# A real many-electron basis for even electron number

An even number of electrons admits a basis in which time reversal is plain complex conjugation of the coefficients. Every time-even Hamiltonian is then a real symmetric matrix, and every nondegenerate level has zero magnetic moment. This page proves these statements and applies them to a model spin-triplet defect in a semiconductor.

## Premises and conventions

**One electron.** Time reversal is $k=-i\sigma_y K_0$ for two-component spinors and $k=-i\,\mathrm{diag}(\sigma_y,\sigma_y)K_0$ for four-component spinors, where $K_0$ is complex conjugation. The operator $k$ is antiunitary,

$$\langle kf|kg\rangle=\langle f|g\rangle^* ,$$

and $k^2=-1$, because $-i\sigma_y$ is real and squares to $-1$. On spin functions, $k\alpha=\beta$ and $k\beta=-\alpha$.

**One-electron basis.** We take a finite orthonormal set of Kramers pairs $\varphi_p$, $\bar\varphi_p=k\varphi_p$, so that $k\bar\varphi_p=-\varphi_p$.

**Many electrons.** $K$ applies $k$ to every electron. The space $V$ is spanned by all $N$-electron Slater determinants $\Phi$ of these spinors.

**Operators.** An operator $A$ is time-even if $KA=AK$. An operator $B$ is time-odd if $KB=-BK$. Position is time-even; momentum, spin and the Dirac matrices $\boldsymbol\alpha$ are time-odd. Without an external magnetic field, the Dirac–Coulomb Hamiltonian is therefore time-even: $c\,\boldsymbol\alpha\cdot\mathbf p$ contains two odd factors, and the mass and electrostatic terms are even.

Since $K$ maps $V$ onto itself and is antiunitary, it also maps the orthogonal complement of $V$ onto itself. The projector onto $V$ thus commutes with $K$, and projecting an operator onto $V$ preserves its time parity. Below, $H$ denotes the projected Hamiltonian.

## Step 1: time reversal of a determinant

The antisymmetriser has real coefficients, so $K$ replaces each spinor $\chi$ in a determinant by $k\chi$. Applying $K$ twice gives a factor $-1$ per electron. An expansion coefficient is conjugated twice and returns to itself, hence on all of $V$

$$K^2=(-1)^N .$$

Now let $N$ be even and sort the occupied spinors by pair.

- **A doubly occupied pair** contributes the columns $\varphi_p,\bar\varphi_p$. They become $\bar\varphi_p,-\varphi_p$. Exchanging the columns gives a second minus sign, so the pair is unchanged.
- **A singly occupied pair** has its spinor replaced by its partner, up to a sign.

Two cases follow:

1. If all occupied pairs are doubly occupied, $K\Phi=\Phi$.
2. If some pair is singly occupied, $K\Phi$ is, up to sign, a different determinant of the set, so $\langle\Phi|K\Phi\rangle=0$.

## Step 2: the invariant basis

In case 1, keep $\Phi$ itself. In case 2, take one member of each couple $\{\Phi,K\Phi\}$ and form

$$u=\frac{(1+K)\Phi}{\sqrt2},\qquad v=\frac{i(1-K)\Phi}{\sqrt2}.$$

**Invariance.** With $K^2=1$ and $Ki=-iK$,

$$Ku=\frac{(K+1)\Phi}{\sqrt2}=u,\qquad Kv=\frac{-i(K-1)\Phi}{\sqrt2}=v .$$

**Orthonormality.** Both $\Phi$ and $K\Phi$ are normalised and they are orthogonal, so $\langle u|u\rangle=\langle v|v\rangle=1$ and

$$\langle u|v\rangle=\frac i2\left(\langle\Phi|\Phi\rangle-\langle\Phi|K\Phi\rangle+\langle K\Phi|\Phi\rangle-\langle K\Phi|K\Phi\rangle\right)=0 .$$

Functions from different couples contain different determinants and are orthogonal too.

**Completeness.** The inverse relations are $\Phi=(u-iv)/\sqrt2$ and $K\Phi=(u+iv)/\sqrt2$. Every determinant is recovered, so the new functions form an orthonormal basis $\{f_j\}$ of $V$ with $Kf_j=f_j$. For any state,

$$K\sum_j c_jf_j=\sum_j c_j^*f_j .$$

## Step 3: matrix elements

Let $A$ be time-even. Invariance of the basis and antiunitarity give

$$\langle f_i|Af_j\rangle=\langle Kf_i|AKf_j\rangle=\langle Kf_i|KAf_j\rangle=\langle f_i|Af_j\rangle^* .$$

The elements are real. If $A$ is Hermitian, its matrix is real symmetric.

For a time-odd $B$, the exchange $BK=-KB$ adds a minus sign:

$$\langle f_i|Bf_j\rangle=-\langle f_i|Bf_j\rangle^* .$$

The elements are imaginary. If $B$ is Hermitian, $B_{ji}=B_{ij}^*=-B_{ij}$, so its matrix is antisymmetric with a zero diagonal.

**One couple written out.** Put $a=\langle\Phi|H|\Phi\rangle$ and $b=\langle\Phi|H|K\Phi\rangle$. Time reversal gives $\langle K\Phi|H|K\Phi\rangle=a$, and inserting $u$ and $v$ yields

$$H_{uv\text{ block}}=\begin{pmatrix}a+\mathrm{Re}\,b&\mathrm{Im}\,b\\ \mathrm{Im}\,b&a-\mathrm{Re}\,b\end{pmatrix}.$$

For a Hermitian time-odd $B$ with $m=\langle\Phi|B|\Phi\rangle$, the other diagonal element is $-m$. The coupling vanishes, because

$$\langle\Phi|BK\Phi\rangle=\langle K\Phi|KBK\Phi\rangle^*=-\langle K\Phi|B\Phi\rangle^*=-\langle\Phi|BK\Phi\rangle .$$

Hence

$$B_{uv\text{ block}}=\begin{pmatrix}0&im\\-im&0\end{pmatrix}.$$

## Step 4: nondegenerate states have no moment

Let $H\psi=W\psi$ with $W$ nondegenerate and $\psi$ normalised. Since $HK\psi=KH\psi=WK\psi$, the state $K\psi$ belongs to the same level, so $K\psi=e^{i\theta}\psi$. Define $\psi'=e^{i\theta/2}\psi$. Then

$$K\psi'=e^{-i\theta/2}e^{i\theta}\psi=\psi' ,$$

and $\psi'$ has real coefficients $c_j$. For a Hermitian time-odd $B$,

$$\langle\psi'|B|\psi'\rangle=\sum_{ij}c_iB_{ij}c_j=0,$$

because an antisymmetric matrix is contracted with a symmetric product.

The magnetic moment is time-odd. In four-component form it is $\boldsymbol\mu=-\tfrac{ec}{2}\sum_n\mathbf r_n\times\boldsymbol\alpha_n$ (SI units, electron charge $-e$), with one odd factor per term. Its expectation value in $\psi$ is therefore zero.

## Step 5: odd electron number

For odd $N$, $K^2=-1$. If $Kf=f$, then $f=K^2f=-f$, so $f=0$. No nonzero invariant function exists, and hence no invariant basis.

## Illustration: a model triplet defect

Place two electrons in two orthonormal real orbitals $a$ and $b$ of a model defect. The four determinants with one electron in each orbital form two couples:

| $\Phi$ | $K\Phi$ | $u$ | $v$ |
|---|---|---|---|
| $\lvert a\alpha\,b\alpha\rvert$ | $\lvert a\beta\,b\beta\rvert$ | $(T_++T_-)/\sqrt2$ | $i(T_+-T_-)/\sqrt2$ |
| $\lvert a\alpha\,b\beta\rvert$ | $-\lvert a\beta\,b\alpha\rvert$ | singlet | $iT_0$ |

Here $T_+$, $T_0$ and $T_-$ are the triplet functions with $S_z=1,0,-1$ in units of $\hbar$. Call the three invariant triplet functions $u$, $v$ (first row) and $w=iT_0$.

The model keeps the triplet alone, with the time-even spin Hamiltonian

$$H=D\left(S_z^2-\tfrac23\right)+E\left(S_x^2-S_y^2\right),$$

where the spin operators are dimensionless. We use the assumed parameters $D=$ 0.01 meV and $E=$ 0.001 meV, and a spin-only moment $\mu_z=-g\mu_BS_z$ with assumed $g=$ 2.

For the first couple, $a=D/3$ and $b=E$, so Step 3 gives a diagonal block. The energies are

$$W_u=\tfrac D3+E,\qquad W_v=\tfrac D3-E,\qquad W_w=-\tfrac{2D}3 .$$

A field $B$ along $z$ adds $g\mu_BB\,S_z$. With $m=1$, its block has the elements $\pm ig\mu_BB$, while $w$ is unaffected. Diagonalising the sum gives

$$W_\pm=\frac D3\pm\sqrt{E^2+(g\mu_BB)^2},\qquad \langle\mu_z\rangle_\pm=-\frac{\partial W_\pm}{\partial B}=\mp\frac{g^2\mu_B^2B}{\sqrt{E^2+(g\mu_BB)^2}} .$$

At $B=$ 0.002 T, where $g\mu_BB=$ 2.32 × 10⁻⁴ meV, the model gives:

| Level at zero field | $W$ at zero field (meV) | $W$ in the field (meV) | $\langle\mu_z\rangle/\mu_B$ at zero field | $\langle\mu_z\rangle/\mu_B$ in the field |
|---|---|---|---|---|
| $u$ | 0.004333 | 0.004360 | 0 | −0.451 |
| $v$ | 0.002333 | 0.002307 | 0 | 0.451 |
| $w$ | −0.006667 | −0.006667 | 0 | 0 |

The three zero-field levels are distinct, and each has zero moment, as Step 4 requires. The field induces opposite moments in $u$ and $v$ by mixing them through the imaginary element. If $E=0$, these two levels coincide and $T_+$ is itself an eigenstate, with $\langle\mu_z\rangle=-g\mu_B$. The nondegeneracy premise is thus essential to the vanishing moment.

All three curves pass through zero moment at $B=0$. They show $\langle\mu_z\rangle_+/\mu_B$ against the field for three nonzero values of $E$, with $g=$ 2 held fixed. The smaller $E$ is, the more steeply the moment changes sign around zero field.

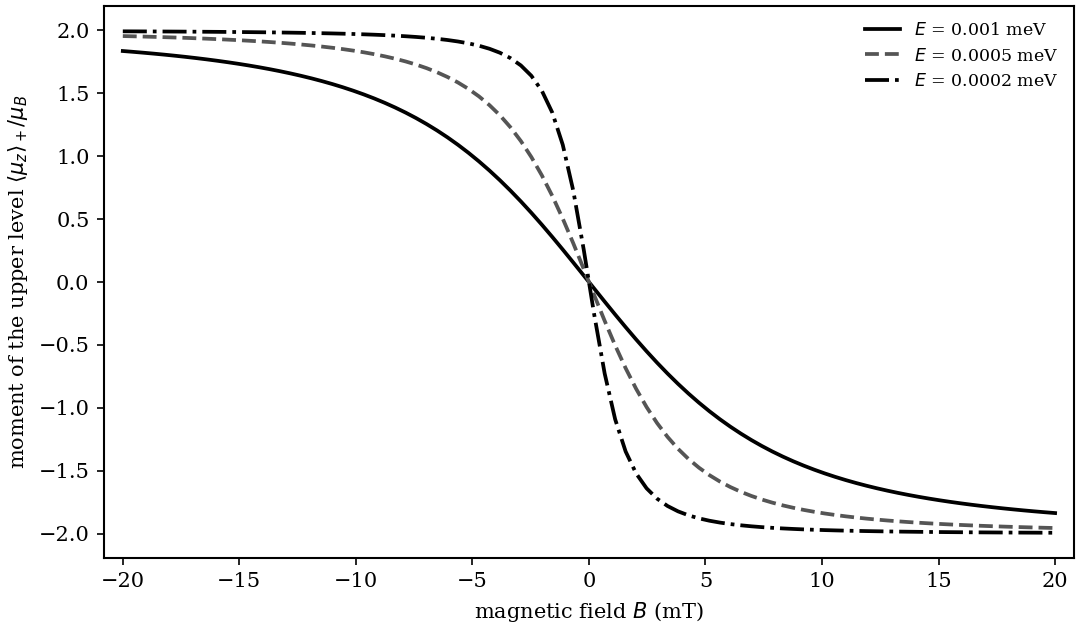

